\section*{Inferring the electron EDM from a thallium-like $6p_{1/2}$ atom}

I want the electric dipole moment $d_e$ of the electron from the linear Stark shift of a heavy atom. The shift fixes the atomic dipole $d_{\rm at}=Kd_e$, so the enhancement factor $K$ has to be inferred as well, from the spectrum. I derive the forward map first, then invert it and follow the errors.

\subsection*{Model and conventions}

My model atom has a point nucleus with the charge of thallium, $Z=81$. I assume independent electrons in a fixed central potential energy $V(r)$, equal to $-Z/r$ near the nucleus and to $-1/r$ far out, with one $6p_{1/2}$ electron outside closed subshells that include $6s$. In the derivation I use atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$ and $c=1/\alpha$, with electron charge $-1$. In a uniform field $F$ along $z$, the Dirac Hamiltonian and the EDM coupling are
\begin{equation}
H=c\,\gamma_5\,\mathbf\Sigma\cdot\mathbf p+\beta c^2+U,\qquad U=V+Fz,\qquad H_d=-d_e\,\beta\,\mathbf\Sigma\cdot\nabla U .
\end{equation}
Here $\nabla U$ is the total electric field. In $2\times2$ blocks, $\beta=\gamma^0={\rm diag}(1,-1)$, $\mathbf\Sigma={\rm diag}(\boldsymbol\sigma,\boldsymbol\sigma)$, and $\gamma_5$ has unit matrices off the diagonal. I work to first order in $d_e$ and to first order in $F$, and define $K$ by the shift of the state with projection $m=\pm1/2$:
\begin{equation}\label{eq:defK}
\delta\varepsilon_m=-2m\,K d_e F .
\end{equation}

\subsection*{What survives Schiff's cancellation}

The operator $\mathbf\Sigma\cdot\mathbf p$ commutes with the first two terms of $H$, while $\beta$ anticommutes with $\gamma_5$. Therefore
\begin{equation}
[\mathbf\Sigma\cdot\mathbf p,H]=-i\,\mathbf\Sigma\cdot\nabla U,\qquad
[\beta\,\mathbf\Sigma\cdot\mathbf p,H]=2c\,\beta\gamma_5\,p^2-i\beta\,\mathbf\Sigma\cdot\nabla U .
\end{equation}
A commutator with $H$ has zero expectation value in an eigenstate of $H$. The first identity thus lets me replace $\beta$ by $\beta-1$ in $H_d$, which is Schiff's cancellation. The second shows that $2ic\,d_e\beta\gamma_5p^2$ gives the same shift. I continue with the first form, whose internal-field part is
\begin{equation}
H'=-d_e(\beta-1)\,\mathbf\Sigma\cdot\hat{\mathbf r}\,\frac{dV}{dr}.
\end{equation}
The external-field part adds $\langle(\beta-1)\Sigma_z\rangle$, taken for $m=1/2$, to $K$. That operator has norm 2, so the addition is at most 2 in magnitude; I leave it out of the model.

\subsection*{The $s_{1/2}$--$p_{1/2}$ matrix element}

I write an orbital with upper component $P\,\Omega_{\kappa m}/r$ and lower component $iQ\,\Omega_{-\kappa,m}/r$, where $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$. The phases are fixed by $\Omega_{-1,m}=\chi_m/\sqrt{4\pi}$, with $\chi_m$ a Pauli spinor, by $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa,m}$, and by $P>0$ next to the origin. Since $\beta-1$ vanishes on the upper components and equals $-2$ on the lower ones,
\begin{equation}\label{eq:Wdef}
\langle s|H'|p\rangle=d_eW,\qquad W=-2\int_0^\infty\frac{dV}{dr}\,Q_sQ_p\,dr .
\end{equation}

My premise for this integral is that I may use $V=-Z/r$ throughout, with orbitals of zero binding energy. With $a=Z\alpha$ and $x=\sqrt{8Zr}$, the radial Dirac equations then read
\begin{equation}
\frac x2\frac{dP}{dx}=-\kappa P+\Big(\frac{x^2}{4a}+a\Big)Q,\qquad
\frac x2\frac{dQ}{dx}=\kappa Q-aP .
\end{equation}
Eliminating $P$ leaves Bessel's equation of order $2\gamma$ for $Q$, with $\gamma=\sqrt{1-a^2}$. The regular solution is
\begin{equation}\label{eq:PQ}
Q=\kappa N a\,J_{2\gamma}(x),\qquad
P=\kappa N\Big[(\kappa+\gamma)J_{2\gamma}(x)-\frac x2J_{2\gamma-1}(x)\Big].
\end{equation}
As $x\to0$ the bracket tends to $(\kappa-\gamma)J_{2\gamma}$, so $N>0$ gives $P>0$ for both orbitals.

To fix $N$ I assume that this solution overlaps, at $x\gg1$, with a nonrelativistic WKB wave of amplitude $A/\sqrt{p_r}$, where $p_r$ is the radial momentum. Normalisation requires $\frac12A^2\int dr/p_r=1$. Differentiating the quantisation rule $\int p_r\,dr=\pi(n+{\rm const})$ with respect to the energy $\varepsilon$ gives $\int dr/p_r=\pi\,dn/d\varepsilon$. I write the binding energy as $B=-\varepsilon=1/(2\nu^2)$ and assume a constant quantum defect $n-\nu$ in each series. Then $dn/d\varepsilon=\nu^3$ and $A^2=2/(\pi\nu^3)$. In the overlap region $p_r=4Z/x$, so the squared WKB amplitude is $x/(2\pi Z\nu^3)$. The squared amplitude of $P$ in \eqref{eq:PQ} is $N^2x/(2\pi)$, and hence $N^2=1/(Z\nu^3)$.

In \eqref{eq:Wdef} I now substitute $dr/r^2=16Z\,dx/x^3$ and use the Weber--Schafheitlin integral
\begin{equation}
\int_0^\infty\frac{J_{2\gamma}^2(x)}{x^3}\,dx=\frac{1}{8\gamma(4\gamma^2-1)},\qquad \gamma>\frac12 .
\end{equation}
The product $Q_sQ_p$ is negative, so
\begin{equation}\label{eq:W}
W=\frac{G}{(\nu_s\nu_p)^{3/2}},\qquad G=\frac{4Z^3\alpha^2}{\gamma(4\gamma^2-1)} .
\end{equation}
For my nucleus $\gamma=0.807$, which meets the condition, and $G=87.6$.

\subsection*{The enhancement factor}

The energy of independent electrons is the sum of the occupied one-electron levels. Reflection in a plane containing the $z$ axis leaves $H$ unchanged, reverses $H_d$ and turns $m$ into $-m$. The shifts are therefore odd in $m$ and cancel within each closed subshell. What remains is the shift of the $6p_{1/2}$ orbital, whose perturbation sum runs over all other orbitals, filled or empty. Being a rotational scalar of odd parity, $H'$ connects it with $s_{1/2}$ orbitals of the same $m$. I assume that two of them carry the sum: the filled $6s$ ($i=1$) and the empty $7s$ ($i=2$).

The angular average of $\cos\theta\,\boldsymbol\sigma\cdot\hat{\mathbf r}$ is $\sigma_z/3$, which gives
\begin{equation}
\langle p|z|s_i\rangle=-\frac{2m}{3}R_i,\qquad R_i=\int_0^\infty(P_iP_p+Q_iQ_p)\,r\,dr .
\end{equation}
The term of second-order perturbation theory that is bilinear in $F$ and $d_e$ is $2Fd_e\sum_i\langle p|z|s_i\rangle W_i/(B_i-B_p)$. Comparison with \eqref{eq:defK} yields
\begin{equation}\label{eq:K}
K=K_1+K_2,\qquad K_i=\frac23\,\frac{W_iR_i}{B_i-B_p}.
\end{equation}

The magnitude of $R_i$ follows from the one-electron absorption oscillator strength between the two orbitals,
\begin{equation}\label{eq:f}
f_i=2\Delta_i\,|\langle p|z|s_i\rangle|^2=\frac29\,\Delta_iR_i^2,\qquad \Delta_i=|B_i-B_p| .
\end{equation}
Its sign needs a further premise. I assume that $R_i$ has the sign of the product of the outermost lobes of $P_i$ and $P_p$. With $n-l-1$ nodes, that is five for $6s$, four for $6p$ and six for $7s$, this means $R_1<0$ and $R_2>0$. For $B_1>B_p>B_2$ both terms of \eqref{eq:K} are then negative. Inserting \eqref{eq:W}, \eqref{eq:f} and $\nu=(2B)^{-1/2}$, I get the enhancement in terms of spectroscopic quantities:
\begin{equation}\label{eq:Kdata}
K_i=-4G\sqrt{f_i}\;\frac{(B_iB_p)^{3/4}}{|B_i-B_p|^{3/2}} .
\end{equation}
This is homogeneous of degree zero in the energies, so I may enter them in any unit.

\subsection*{The data}

All the following values are made for the exercise and rounded as data are; what I infer from them belongs to the model. I take the errors as independent standard deviations. The spectroscopic set is
\begin{center}
\begin{tabular}{lcc}
\hline
orbital & binding energy (eV) & oscillator strength with $6p_{1/2}$\\
\hline
$6s$ & $11.3\pm0.1$ & $0.31\pm0.02$\\
$6p_{1/2}$ & $6.02\pm0.02$ & --\\
$7s$ & $3.11\pm0.02$ & $0.098\pm0.007$\\
\hline
\end{tabular}
\end{center}

For the Stark set, a constant magnetic field along $z$ places $m=+1/2$ above $m=-1/2$. The reading $y$ is the frequency of this splitting at $+F$ minus the frequency at $-F$, and each reading has the error $\sigma_y=4\ \mu$Hz.
\begin{center}
\begin{tabular}{lccccc}
\hline
$F$ (kV/cm) & 40 & 60 & 80 & 100 & 120\\
$y$ ($\mu$Hz) & 54 & 69 & 97 & 121 & 138\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:defK} the splitting contains the energy $-2Kd_eF$, and the reversal doubles it. I allow for an instrumental offset $b$, assumed independent of the field strength. In laboratory units, with Planck's constant $h$,
\begin{equation}\label{eq:line}
y=b+SF,\qquad S=-\frac{4Kd_e}{h}.
\end{equation}
The unknowns are the three effective quantum numbers, the two radial integrals, $b$ and $d_e$.

\subsection*{Inversion}

From $\nu=(2B)^{-1/2}$, with $B$ in hartree, and its differential $\delta\nu/\nu=-\delta B/(2B)$, I find
\begin{equation}
\nu_1=1.097\pm0.005,\qquad \nu_p=1.503\pm0.002,\qquad \nu_2=2.092\pm0.007.
\end{equation}
A constant quantum defect requires $\nu_2-\nu_1=1$. I have not imposed this, and the data give $0.994\pm0.008$, which agrees within one standard deviation.

Equation \eqref{eq:f} gives $|R_i|=3\sqrt{f_i/(2\Delta_i)}$ and $\delta R_i/R_i=\frac12(\delta f_i/f_i-\delta\Delta_i/\Delta_i)$, where the variance of $\Delta_i$ is the sum of those of $B_i$ and $B_p$. In Bohr radii,
\begin{equation}
R_1=-2.68\pm0.09,\qquad R_2=2.03\pm0.07.
\end{equation}
The mixing elements \eqref{eq:W} are $W_1=41.3$ and $W_2=15.7$ in atomic units, and so
\begin{equation}
K_1=-381,\qquad K_2=-199,\qquad K=-580=-20.5\,Z^3\alpha^2 .
\end{equation}

For the Stark readings I minimise $\chi^2=\sum_k(y_k-b-SF_k)^2/\sigma_y^2$. With bars for means over the five points and $D=\sum_k(F_k-\bar F)^2$, the normal equations give
\begin{equation}\label{eq:fit}
S=\frac1D\sum_k(F_k-\bar F)\,y_k,\qquad b=\bar y-S\bar F .
\end{equation}
I obtain $S=1.100\ \mu$Hz per kV/cm and $b=7.8\ \mu$Hz, with $\chi^2=2.7$ for three degrees of freedom. Equation \eqref{eq:line} then yields
\begin{equation}\label{eq:de}
d_{\rm at}=-\frac{hS}{4}=-1.14 \times 10^{-24}\ e\,{\rm cm},\qquad d_e=-\frac{hS}{4K}=1.96 \times 10^{-27}\ e\,{\rm cm}.
\end{equation}

\subsection*{How the errors carry through}

Both estimates in \eqref{eq:fit} are linear in the readings. The weights $F_k-\bar F$ sum to zero, so $S$ is uncorrelated with $\bar y$, whose variance is $\sigma_y^2/5$. It follows that
\begin{equation}
\sigma_S^2=\frac{\sigma_y^2}{D},\qquad
\sigma_b^2=\sigma_y^2\Big(\frac15+\frac{\bar F^2}{D}\Big),\qquad
{\rm cov}(b,S)=-\frac{\sigma_y^2\bar F}{D}.
\end{equation}
The values are $\sigma_S=0.063\ \mu$Hz per kV/cm, which is 5.7\,\% of $S$, and $\sigma_b=5.4\ \mu$Hz, with a correlation coefficient of $-0.94$.

The factors $W_i$, $R_i$ and $B_i-B_p$ of \eqref{eq:K} share the same binding energies, so their errors are correlated. I therefore differentiate \eqref{eq:Kdata}, which contains the independent data directly:
\begin{equation}
\frac{\partial\ln|K_i|}{\partial\ln B_i}=\frac34-\frac32\,\frac{B_i}{B_i-B_p}=-\eta_i,\qquad
\eta_i=\frac34\,\frac{B_i+B_p}{B_i-B_p}.
\end{equation}
By homogeneity the derivative with respect to $\ln B_p$ is $+\eta_i$. With the weights $w_i=K_i/K$, and to first order in the errors,
\begin{equation}\label{eq:dK}
\frac{\delta K}{K}=\sum_{i=1}^2w_i\left[\frac{\delta f_i}{2f_i}+\eta_i\Big(\frac{\delta B_p}{B_p}-\frac{\delta B_i}{B_i}\Big)\right].
\end{equation}
Here $w_1=0.657$, $w_2=0.343$, $\eta_1=2.46$ and $\eta_2=-2.35$. Each datum contributes the magnitude of its coefficient in \eqref{eq:dK} times its relative error:
\begin{center}
\begin{tabular}{lccc}
\hline
datum & coefficient & relative error (\%) & contribution (\%)\\
\hline
$f_1$ & $0.328$ & 6.5 & 2.1\\
$f_2$ & $0.172$ & 7.1 & 1.2\\
$B_1$ & $-1.616$ & 0.88 & 1.4\\
$B_2$ & $0.807$ & 0.64 & 0.52\\
$B_p$ & $0.809$ & 0.33 & 0.27\\
\hline
\end{tabular}
\end{center}
The largest contribution comes from $f_1$. The two parts of the coefficient of $B_p$ partly cancel, because binding the $p$ level more deeply moves it towards $6s$ and away from $7s$. Adding the last column in quadrature gives $\sigma_K/|K|=2.9\,\%$.

The Stark and spectroscopic sets are independent, and \eqref{eq:de} gives $\delta d_e/d_e=\delta S/S-\delta K/K$. Hence
\begin{equation}
\frac{\sigma_{d_e}}{|d_e|}=\sqrt{\frac{\sigma_S^2}{S^2}+\frac{\sigma_K^2}{K^2}}=6.4\,\%,
\end{equation}
and my result is
\begin{equation}
K=-580\pm17,\qquad d_e=1.96 \times 10^{-27}\ e\,{\rm cm},\qquad \sigma_{d_e}=1.3 \times 10^{-28}\ e\,{\rm cm}.
\end{equation}
The external-field term that I left out, bounded by 2, is smaller than $\sigma_K$. The Stark slope supplies 80\,\% of the variance of $d_e$. Its share would fall to one half at $\sigma_y=2.0\ \mu$Hz, and as $\sigma_y\to0$ the relative error of $d_e$ tends to $\sigma_K/|K|$.

\subsection*{What the premises decide}

Had I fixed $b=0$, the least-squares slope would have been
\begin{equation}
S_0=\frac{\sum_kF_ky_k}{\sum_kF_k^2}=S+b\,\frac{5\bar F}{\sum_kF_k^2},
\end{equation}
with $S$ and $b$ from \eqref{eq:fit}. Its error $\sigma_y/\sqrt{\sum_kF_k^2}$ is smaller than $\sigma_S$ by a factor of 3.0. But $d_e$ would have moved up by 7.9\,\%, which exceeds its whole standard error, so I keep the offset free.

Compared with the fit $y=b+SF$, the line $y=S_0F$ forced through the origin is steeper, with a slope of 1.187 instead of 1.100 $\mu$Hz per kV/cm; I plot both with the five readings. They cross at $F=90$ kV/cm and differ by at most $4.3\ \mu$Hz over the measured range, about the error $\sigma_y=4\ \mu$Hz of one reading. Only on extrapolation to $F=0$ does the gap open to the full offset $b=7.8\ \mu$Hz.

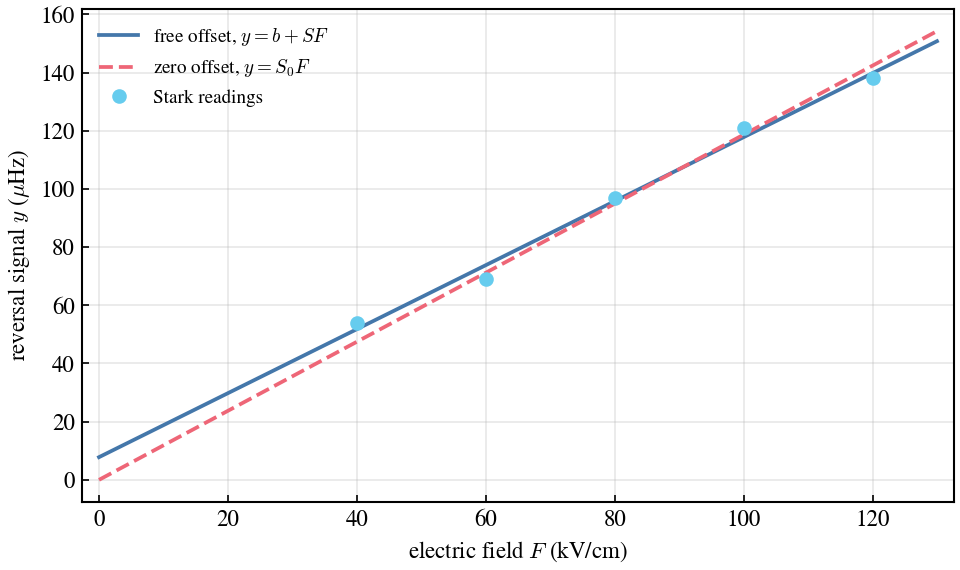

The signs of the radial integrals do not enter \eqref{eq:f}, so the data cannot test them. Reversing $R_2$ would give $K=K_1-K_2=-182$ and multiply $d_e$ by 3.19; reversing both integrals would reverse $d_e$. Likewise, further $s$ orbitals contributing $K_{\rm rest}$ would multiply $d_e$ by $K/(K+K_{\rm rest})$. In each case $\chi^2$ stays the same, because \eqref{eq:line} contains $K$ and $d_e$ through their product. The Stark readings thus determine $d_{\rm at}$ to 5.7\,\% whatever the value of $K$, while the value and error of $d_e$ are conditional on the matrix element \eqref{eq:W}, the two-orbital sum and the assumed signs.